\paragraph{The question.}
Stress shifts the valleys of a many-valley conductor against one another, electrons move into the lowered valleys, and the resistivity changes. Take a model of n-type germanium with electron density $n=1.0 \times 10^{19}\ \mathrm{cm^{-3}}$ at $T=T_0=300$ K. How does its piezoresistance coefficient respond when the density, the temperature, the masses or the scattering law is changed, one at a time?

\paragraph{On the premises.}
The model has four parabolic valleys with axes along $\langle111\rangle$, assumed masses $m_l=1.6\,m_e$ and $m_t=0.08\,m_e$, and an assumed uniaxial deformation potential $\Xi_u=16$ eV. Holes are omitted, and $n$ is independent of stress and temperature. Each valley obeys the linearised Boltzmann equation with relaxation time $\tau=\tau_0x^s$, where $x=E/k_BT$, $s>-3/2$, and $E$ is measured from that valley's own minimum. Stress is treated to first order and leaves the masses and the function $\tau(E)$ unchanged. The baseline has an assumed $s=-0.5$. All numerical results belong to this model.

\paragraph{Where the index $r$ comes from.}
Let $\eta=(E_F-E_c)/k_BT$ be the Fermi level measured from the band edge, $f=1/(1+e^{x-\eta})$, and
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty x^jf\,dx,\qquad F_j'=F_{j-1}.
\end{equation}
The derivative rule defines $F_j$ for $j\le-1$. The density fixes $\eta$ through
\begin{equation}\label{eq:n}
n=N_cF_{1/2}(\eta),\qquad N_c=8\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2},\qquad m_d=(m_lm_t^2)^{1/3}.
\end{equation}
In valley $i$, with mass tensor $M_i$, the velocity product averaged over an energy surface is $(2E/3)M_i^{-1}$. The conductivity integrand thus collects $x$ from the velocities, $x^{1/2}$ from the density of states and $x^s$ from $\tau$. With $q$ the elementary charge, integration by parts gives
\begin{equation}\label{eq:sigma}
\sigma_i=\frac{q^2N_c\tau_0M_i^{-1}}{4\Gamma(5/2)}\int_0^\infty x^{r+1}\left(-\frac{\partial f}{\partial x}\right)dx
=\frac{q^2N_c\tau_0\Gamma(r+2)}{4\Gamma(5/2)}F_r(\eta_i)\,M_i^{-1},
\end{equation}
where $r=s+1/2$ and $\eta_i$ refers to the minimum of valley $i$.

\paragraph{Why a logarithmic derivative appears.}
The four valley populations start equal and their sum is fixed, so $E_F$ follows the mean shift of the minima. If $\Delta_i$ is the shift of valley $i$ relative to that mean, then $\delta\eta_i=-\Delta_i/k_BT$ and
\begin{equation}
\delta\sigma_i=-\frac{\Delta_i}{k_BT}R_r\,\sigma_i,\qquad R_r=\frac{F_r'(\eta)}{F_r(\eta)}.
\end{equation}
Every valley carries the same factor $R_r/T$, and $\tau_0$ cancels from the relative change.

\paragraph{What is being scaled.}
Apply a tension $X>0$ and a current along $[110]$. A valley with unit axis $\mathbf a_i$ shifts by $\Xi_u\,\mathbf a_i\cdot\varepsilon\,\mathbf a_i$ plus a term common to all four. The diagonal strains shift all four equally. The shear $\varepsilon_{xy}=X/4C_{44}$ gives $\Delta_i=\pm\Xi_uX/6C_{44}$, with the upper sign for $[111]$ and $[11\bar1]$.

Along the current these raised valleys have inverse mass $w_+=2/(3m_l)+1/(3m_t)$, and the lowered pair has $w_-=1/m_t$. With $\kappa=m_l/m_t$, one finds $(w_--w_+)/(w_-+w_+)=(\kappa-1)/(2\kappa+1)$. Since $[110]$ is a principal axis of the total conductivity, $\delta\rho/\rho=-\delta\sigma/\sigma$, and the coefficient $\Pi=\delta\rho/(\rho X)$ is
\begin{equation}\label{eq:P}
\Pi=\Pi_0P,\qquad \Pi_0=-\frac{\Xi_u}{6C_{44}k_BT_0}\,\frac{\kappa-1}{2\kappa+1},\qquad P=\frac{T_0}{T}\,\frac{F_r'(\eta)}{F_r(\eta)}.
\end{equation}
The sign is negative because electrons enter the valleys that are lighter along the current. The compiled value $C_{44}=67$ GPa (R{\aa}sander 2015) gives $\Pi_0=-0.713\ \mathrm{GPa^{-1}}$.

\paragraph{On the two limits.}
For $\eta\to-\infty$, every $F_j$ tends to $e^\eta$, so $P\to T_0/T$. Hence $\Pi_0$ is the nondegenerate coefficient at $T_0$. For $\eta\to\infty$, $F_j$ tends to $\eta^{j+1}/\Gamma(j+2)$, and
\begin{equation}\label{eq:deg}
P\to\frac{T_0}{T}\,\frac{r+1}{\eta}\to\frac{(r+1)k_BT_0}{E_{F0}},\qquad E_{F0}=\frac{\hbar^2}{2m_d}\left(\frac{3\pi^2n}{4}\right)^{2/3}.
\end{equation}
The temperature has dropped out, and $P\propto n^{-2/3}$.

The baseline lies between the limits: $N_c=1.02 \times 10^{19}\ \mathrm{cm^{-3}}$, $E_{F0}=30.9$ meV and $\eta=0.328$. For $r=0$, $F_0=\ln(1+e^\eta)$ and $F_0'=1/(1+e^{-\eta})$. These give the baseline factor $P_b=0.668$ and $\Pi=-0.476\ \mathrm{GPa^{-1}}$.

\paragraph{More electrons: $P$ falls.}
By the two forms of Eq.~\eqref{eq:sigma}, $R_r=(r+1)\langle1/x\rangle$, where the average has the conduction weight $x^{r+1}f(1-f)$. Thus $P=(r+1)k_BT_0\langle1/E\rangle$ measures the inverse energy of the electrons that carry the current. Raising $\eta$ changes the logarithm of the weight at the rate $1-2f$, so
\begin{equation}
\frac{dR_r}{d\eta}=(r+1)\,\mathrm{Cov}\!\left(\frac1x,\,1-2f\right)<0.
\end{equation}
The sign follows from Chebyshev's integral inequality, since the first argument falls with $x$ and the second rises. For the size, use $d\ln R_r/d\eta=R_{r-1}-R_r$ and $d\ln n/d\eta=R_{1/2}$:
\begin{equation}
\gamma\equiv-\frac{\partial\ln P}{\partial\ln n}=\frac{R_r-R_{r-1}}{R_{1/2}}>0.
\end{equation}
This exponent tends to $0$ in the nondegenerate limit and to $2/3$ in the degenerate limit. At the baseline $\gamma=0.333$, so doubling $n$ should multiply $P$ by about $2^{-\gamma}$. A tenfold density makes $E_{F0}/k_BT=5.55$, and for that change we take the estimate from Eq.~\eqref{eq:deg}.

\paragraph{Cooling or heavier masses: $P$ rises.}
By Eq.~\eqref{eq:n}, $\eta$ is a function of the single combination $n/(m_dT)^{3/2}$. One exponent therefore governs three responses. At fixed $n$,
\begin{equation}\label{eq:slopes}
\frac{\partial\ln P}{\partial\ln T}=-1+\frac32\gamma,\qquad \frac{\partial\ln P}{\partial\ln m_d}=\frac32\gamma.
\end{equation}
Cooling increases the prefactor $T_0/T$ but also increases the degeneracy. At the baseline the prefactor wins, with a temperature slope of $-0.500$. Halving $T$ should multiply $P$ by about $2^{1-3\gamma/2}$, which is less than a doubling.

Doubling both masses leaves $\kappa$ and $\Pi_0$ unchanged and supplies more states for the same electrons. Degeneracy is reduced, and $P$ should grow by about $2^{3\gamma/2}$.

\paragraph{A larger scattering exponent: $P$ rises.}
Changing $s$ leaves $\eta$ unchanged. Because $\partial f/\partial\eta=f(1-f)$, the ratio $R_r$ is also the mean of the vacancy $1-f$ under the weight $x^rf$. Hence $0<R_r<1$. Under this weight $\partial R_r/\partial r=\mathrm{Cov}(\ln x,1-f)$, which is positive because both arguments rise with $x$. Going to $s=3/2$ at $T_0$ must therefore multiply $P$ by a factor between $1$ and $1/P_b$. Doubling $\tau_0$, by contrast, halves the resistivity and leaves $P$ unchanged.

\paragraph{The predictions against the calculation.}
Each row solves Eq.~\eqref{eq:n} for $\eta$ and evaluates Eq.~\eqref{eq:P}. Since $\Pi_0$ is the same in every row, $P/P_b$ is also the factor by which $\Pi$ changes.

\begin{center}
\begin{tabular}{lccccc}
Change & $\eta$ & $\gamma$ & $P$ & $P/P_b$ predicted & $P/P_b$ calculated\\
\hline
none & 0.328 & 0.333 & 0.668 & 1 & 1\\
$n\to2n$ & 1.36 & 0.493 & 0.502 & 0.794 & 0.751\\
$n\to10n$ & 5.40 & 0.687 & 0.184 & 0.270 & 0.276\\
$T\to T/2$ & 1.97 & 0.566 & 0.835 & 1.41 & 1.25\\
masses doubled & −0.933 & 0.150 & 0.851 & 1.41 & 1.27\\
$s\to3/2$ & 0.328 & 0.110 & 0.890 & 1 to 1.50 & 1.33
\end{tabular}
\end{center}

Every predicted sign is confirmed. The three estimates that hold $\gamma$ at its baseline value lie above the calculated ratios, and the $\gamma$ column shows why. Doubling the density raises $\gamma$ and steepens the fall. Cooling raises $\gamma$ and weakens the gain. Heavier masses lower $\gamma$, which weakens their gain as well.

How does $P$ pass from one limit to the other as the Fermi level rises? The plot shows $P$ against $\eta$ at $T=T_0$ for $s=-1/2$ and $s=3/2$, each with the smaller of its two limiting forms, $1$ and $(r+1)/\eta$. At the baseline, $\eta=0.328$, the $s=-1/2$ curve has fallen to 0.668 while the $s=3/2$ curve is still at 0.890; at the tenfold density, $\eta=5.40$, the first has practically reached its degenerate form, whereas the second still lies well below $3/\eta$.

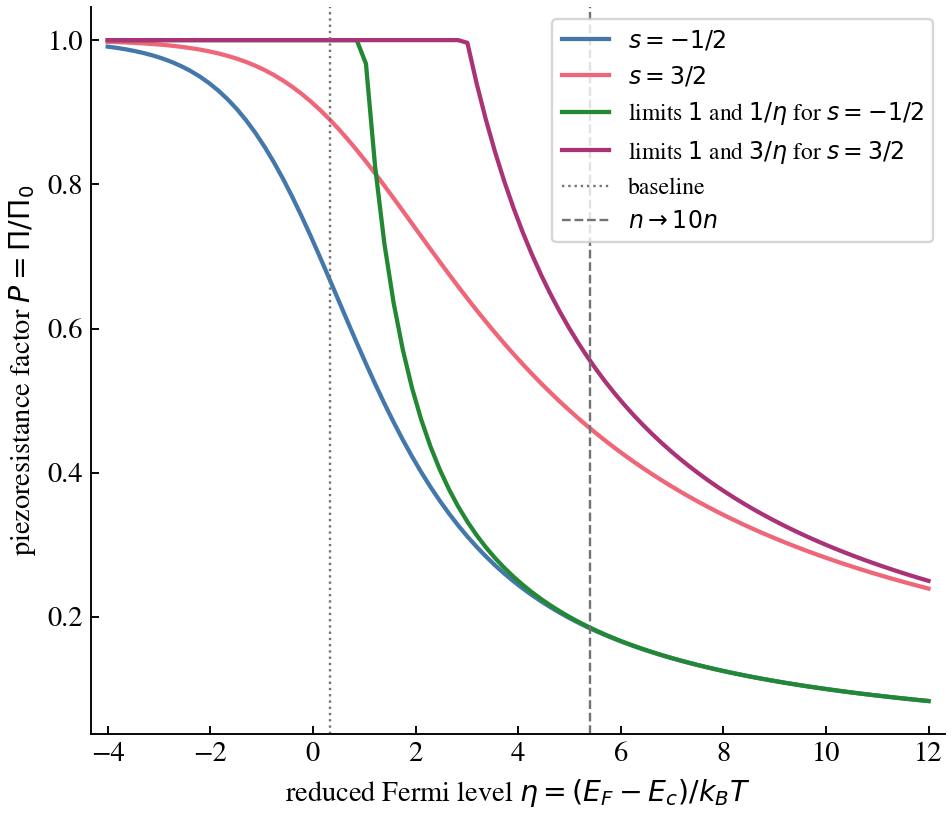

\paragraph{Where the temperature response changes sign.}
Equation~\eqref{eq:slopes} says that heating increases $P$ when $\gamma>2/3$, as it is in the tenfold-density row. The Sommerfeld expansion shows how this arises. To second order it gives
\begin{equation}
R_r\simeq\frac{r+1}{\eta}\left(1-\frac{\pi^2r}{3\eta^2}\right),\qquad
\eta\simeq\frac{E_{F0}}{k_BT}\left[1-\frac{\pi^2}{12}\left(\frac{k_BT}{E_{F0}}\right)^2\right],
\end{equation}
and therefore
\begin{equation}
P\simeq\frac{(r+1)k_BT_0}{E_{F0}}\left[1+\frac{\pi^2}{12}(1-4r)\left(\frac{k_BT}{E_{F0}}\right)^2\right].
\end{equation}
For $r<1/4$ the quadratic term is positive, so $P$ rises on warming from $T=0$. Since $P<T_0/T$, it must then pass through a maximum. At the baseline density and $s=-1/2$, $P$ starts from 0.836 and reaches 0.862 at 92 K, where $\gamma=2/3$. For $s=3/2$ the quadratic term is negative, and $P$ falls on warming from its zero-temperature value of 2.51.